## Problem

Secondary-ion mass spectrometry (SIMS) gives an As-to-Si ion ratio $y$ for silicon standards of known As concentration $x$. Eight standards are measured once each, and an unknown sample is measured $m=2$ times with mean ratio $y_0=$ 0.0068. The readings are given data of a model calibration.

| Standard | $x$ (cm⁻³) | $y$ |
|---|---|---|
| 1 | 1.00 × 10¹⁹ | 0.00190 |
| 2 | 2.00 × 10¹⁹ | 0.00200 |
| 3 | 3.00 × 10¹⁹ | 0.00380 |
| 4 | 4.00 × 10¹⁹ | 0.00410 |
| 5 | 5.00 × 10¹⁹ | 0.00610 |
| 6 | 6.00 × 10¹⁹ | 0.00620 |
| 7 | 7.00 × 10¹⁹ | 0.00710 |
| 8 | 8.00 × 10¹⁹ | 0.00880 |

Find the 95 % confidence set for the unknown concentration $\xi$, state when it is a finite interval, and determine its limits and crossovers.

**Premises.** Every reading is $\alpha+\beta x$ plus an independent normal error of mean zero and common variance $\sigma^2$. The $x_i$ are known without error. The set is formed on the whole real line, without the constraint $\xi\ge0$.

## Solution

### (a) The quadratic and the finiteness condition

Let $S_{xx}=\sum(x_i-\bar x)^2$, let $b=\sum(x_i-\bar x)(y_i-\bar y)/S_{xx}$ be the fitted slope, and let $s^2$ be the residual sum of squares divided by $\nu=n-2$, with $s>0$. Define

$$D=y_0-\bar y,\qquad u=\xi-\bar x,\qquad A=\frac1m+\frac1n .$$

At the true $u$, $D-bu$ has mean zero. The mean of the new readings, $\bar y$ and $b$ are independent, so its variance is $\sigma^2(A+u^2/S_{xx})$. Since $\nu s^2/\sigma^2$ is an independent chi-square variable with $\nu$ degrees of freedom,

$$T=\frac{D-bu}{s\sqrt{A+u^2/S_{xx}}}$$

follows Student's distribution with $\nu$ degrees of freedom. Let $t$ be its two-sided critical value. Inverting $|T|\le t$ gives

$$\left(b^2-\frac{t^2s^2}{S_{xx}}\right)u^2-2bDu+D^2-t^2s^2A\le0 .$$

For $b\ne0$ put $\hat u=D/b$ and

$$g=\frac{t^2s^2}{b^2S_{xx}} .$$

Division by $b^2$ gives $(1-g)u^2-2\hat u u+\hat u^2-gAS_{xx}\le0$. A quarter of its discriminant is $g[\hat u^2+(1-g)AS_{xx}]$.

- **$g<1$:** the parabola opens upward and the discriminant is positive. The set is the finite interval between the roots.
- **$g=1$:** the inequality is linear. The set is a half-line if $\hat u\neq0$ and the whole line if $\hat u=0$.
- **$g>1$:** the parabola opens downward, so the set is unbounded.
- **$b=0$:** the inequality holds for all sufficiently large $|u|$, so the set is unbounded.

Hence the set is finite exactly when

$$\boxed{\frac{b^2S_{xx}}{s^2}>t^2}$$

This is the two-sided test that rejects zero slope at the same level. The coverage 95 % refers to all repetitions of the experiment, including those that give unbounded sets.

### (b) Dimensional analysis

Independent changes of the units of $x$ and $y$ leave four dimensionless groups: $\hat u/\sqrt{S_{xx}}$, $s/(b\sqrt{S_{xx}})$, $t$ and $A$. The quadratic reduces them to two. With

$$\ell=\sqrt{AS_{xx}},\qquad w=\frac u\ell,\qquad r=\frac{\hat u}{\ell},$$

it becomes

$$(1-g)w^2-2rw+r^2-g\le0 .$$

For $g<1$ the ends are

$$w_\pm=\frac{r}{1-g}\pm h,\qquad h=\frac{\sqrt{g(r^2+1-g)}}{1-g}.$$

The physical half-width is $H=\ell h$. The midpoint lies farther from $\bar x$ than the point estimate by $\ell|r|g/(1-g)$.

### (c) Small and large $g$

**Small $g$, fixed $r$.** Expanding $(1-g)^{-1}$ and the square root to first order gives

$$h=\sqrt{g(1+r^2)}\left[1+g\,\frac{1+2r^2}{2(1+r^2)}+O(g^2)\right].$$

The leading term in physical units is $(ts/|b|)\sqrt{A+\hat u^2/S_{xx}}$, the symmetric linearised half-width.

**$g$ just below 1, fixed $r\ne0$.** With $\eta=1-g$, expanding $\sqrt{(1-\eta)(r^2+\eta)}$ gives

$$h=\frac{|r|}{\eta}+\frac{1-r^2}{2|r|}+O(\eta).$$

For $r>0$ the upper end diverges as $2r/\eta$, while the lower end tends to $(r^2-1)/(2r)$. That is the end of the half-line at $g=1$. For $r=0$ the divergence is weaker: $h=\sqrt{g/(1-g)}\to\eta^{-1/2}$.

**Crossover in $g$.** Define it as the point where $h$ is $\sqrt2$ times the linearised value. With $p=1/(1+r^2)$ the condition is $2(1-g)^2=1-pg$, whose root below 1 is

$$g_\times=\frac{4-p-\sqrt{(4-p)^2-8}}{4}.$$

It runs from $1/2$ at $r=0$ to $1-1/\sqrt2$ as $|r|\to\infty$.

**$g>1$.** The largest value of the quadratic expression is $g(r^2+1-g)/(g-1)$. If $r^2>g-1$, this is positive and the set consists of two rays outside the roots. If $r^2\le g-1$, the set is the whole line. At fixed $r$ the large-$g$ regime therefore begins at $g=1+r^2$.

### (d) Small and large $r$ at fixed $g<1$

Near the centre of the standards,

$$h=\sqrt{\frac{g}{1-g}}\left[1+\frac{r^2}{2(1-g)}+O(r^4)\right].$$

Far from the centre,

$$h=\frac{|r|\sqrt g}{1-g}\left[1+\frac{1-g}{2r^2}+O(r^{-4})\right].$$

The two leading terms meet at $|r|=\sqrt{1-g}$, or $|\hat u|=\ell\sqrt{1-g}$. There $h$ is $\sqrt2$ times either term.

### (e) Scaling with the design

**Repeat readings $m$.** Since $s$ comes from the standards alone, $g$ does not depend on $m$. Separating the $1/m$ term gives

$$H=H_\infty\sqrt{1+\frac{m_*}{m}},\qquad H_\infty=\frac{\sqrt g}{1-g}\sqrt{\hat u^2+\frac{(1-g)S_{xx}}n},$$

$$m_*=\frac{(1-g)S_{xx}}{\hat u^2+(1-g)S_{xx}/n}.$$

For $m\ll m_*$, $H\simeq H_\infty\sqrt{m_*/m}\,[1+m/(2m_*)]$. For $m\gg m_*$, $H\simeq H_\infty[1+m_*/(2m)]$. The crossover is $m=m_*$.

**Spread of the standards.** Multiply all $x_i-\bar x$ by $\lambda$, holding $b$, $s$ and $\hat u$ fixed. Then $S_{xx}\to\lambda^2S_{xx}$ and $g\to g/\lambda^2$. With $g$ and $r$ denoting the values at $\lambda=1$,

$$H=\frac{ts\sqrt A}{|b|}\left[1+\frac{g+r^2}{2\lambda^2}+O(\lambda^{-4})\right]\quad(\lambda\to\infty).$$

The finite interval is lost at $\lambda=\sqrt g$. Just above it, at $\lambda=\sqrt g(1+\epsilon)$ with $\hat u\ne0$, $H\simeq|\hat u|/(2\epsilon)$.

**Replication of the standards.** Measure the whole set $k$ times, so that $n\to kn$ and $S_{xx}\to kS_{xx}$, again holding $b$, $s$ and $\hat u$ fixed. With $t$ taken for $kn-2$ degrees of freedom and $g_1=t^2s^2/(b^2S_{xx})$,

$$H=\frac{ts}{|b|\sqrt m}\left[1+\frac1{2k}\left(g_1+\frac mn+\frac{m\hat u^2}{S_{xx}}\right)+O(k^{-2})\right].$$

As $k\to\infty$, $t$ tends to the normal critical value $z$, and the limit is $zs/(|b|\sqrt m)$. More standards leave the noise of the new readings in place.

### (f) Numbers for the As calibration

For $\nu=6$, set $q=t/\sqrt{t^2+6}$. Integrating Student's density gives

$$P(|T|\le t)=\frac{15}{8}\left(q-\frac{2q^3}{3}+\frac{q^5}{5}\right).$$

Setting this to 0.95 gives $t=$ 2.447. The fit and the groups are:

| Quantity | Value |
|---|---|
| $b$ | 9.88 × 10⁻²³ cm³ |
| $s$ | 4.75 × 10⁻⁴ |
| $g$ | 0.0330 |
| $r$ | 0.356 |
| $\ell$ | 5.12 × 10¹⁹ cm⁻³ |

Since $g<1$, the set is finite. The point estimate is 6.32 × 10¹⁹ cm⁻³, and the confidence interval is

**5.38 × 10¹⁹ cm⁻³ to 7.39 × 10¹⁹ cm⁻³**, with $H=$ 1.01 × 10¹⁹ cm⁻³.

The slope's two-sided $p$-value is 1.03 × 10⁻⁵. The interval stays finite for every confidence level below $1-p$-value.

**Design crossovers.**

- In position, the crossover $|\hat u|=\ell\sqrt{1-g}$ lies 5.04 × 10¹⁹ cm⁻³ from $\bar x$. This exceeds the distance to the outermost standard, so estimates within the calibrated range lie on the small-$r$ side.
- In repeat readings, $m_*=$ 4.84 and $H_\infty=$ 5.44 × 10¹⁸ cm⁻³. The present $m=2$ is below the crossover.
- In spread, finiteness is lost when the standards are contracted to $\lambda=$ 0.182. The wide-spread limit of $H$ is 9.30 × 10¹⁸ cm⁻³.
- Unlimited replication of the standards gives $H\to$ 6.66 × 10¹⁸ cm⁻³.

**Noise crossovers.** Multiply $s$ by $\kappa$ while holding $b$ and $D$ fixed. Then $g\to\kappa^2g$ and $r$ is unchanged. The table compares $h$ with the two-term forms of part (c).

| $\kappa$ | $\kappa^2g$ | $h$ | Small-$g$ form | Near-1 form |
|---|---|---|---|---|
| 1 | 0.0330 | 0.196 | 0.196 | 1.60 |
| 2 | 0.132 | 0.417 | 0.414 | 1.64 |
| 4 | 0.527 | 1.19 | 0.997 | 1.98 |
| 5.40 | 0.961 | 10.2 | 1.60 | 10.3 |

The small-$g$ form is the closer one in the first row, and the near-1 form in the last. The boundaries between regimes are:

- $\kappa=\sqrt{g_\times/g}=$ 3.71: $h$ is $\sqrt2$ times its linearised value.
- $\kappa=1/\sqrt g=$ 5.51: the finite interval is lost.
- $\kappa=\sqrt{(1+r^2)/g}=$ 5.85: the two rays merge into the whole line.

The exact half-width $h$ is compared with its two-term small-$g$ and near-1 forms as the noise factor $\kappa$ varies, with $r=$ 0.356 and the calibration's $g=$ 0.0330 at $\kappa=1$ held fixed. The small-$g$ form follows $h$ at low noise and then falls below it. The near-1 form starts far too high and joins $h$ on the steep rise towards the loss of the finite interval.

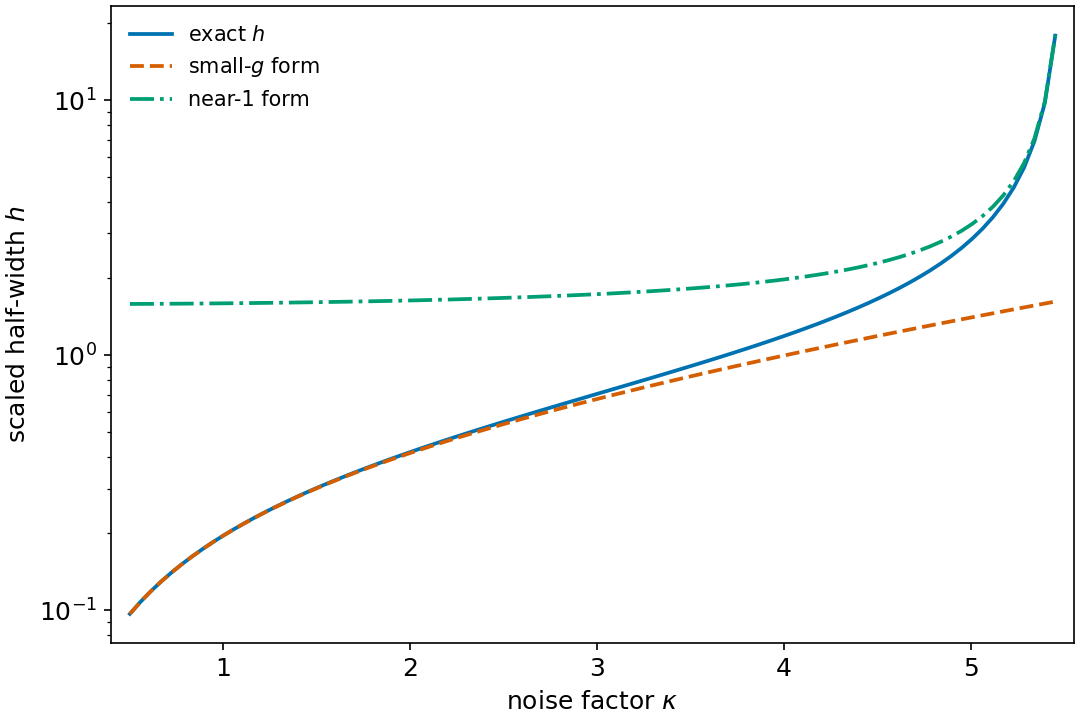

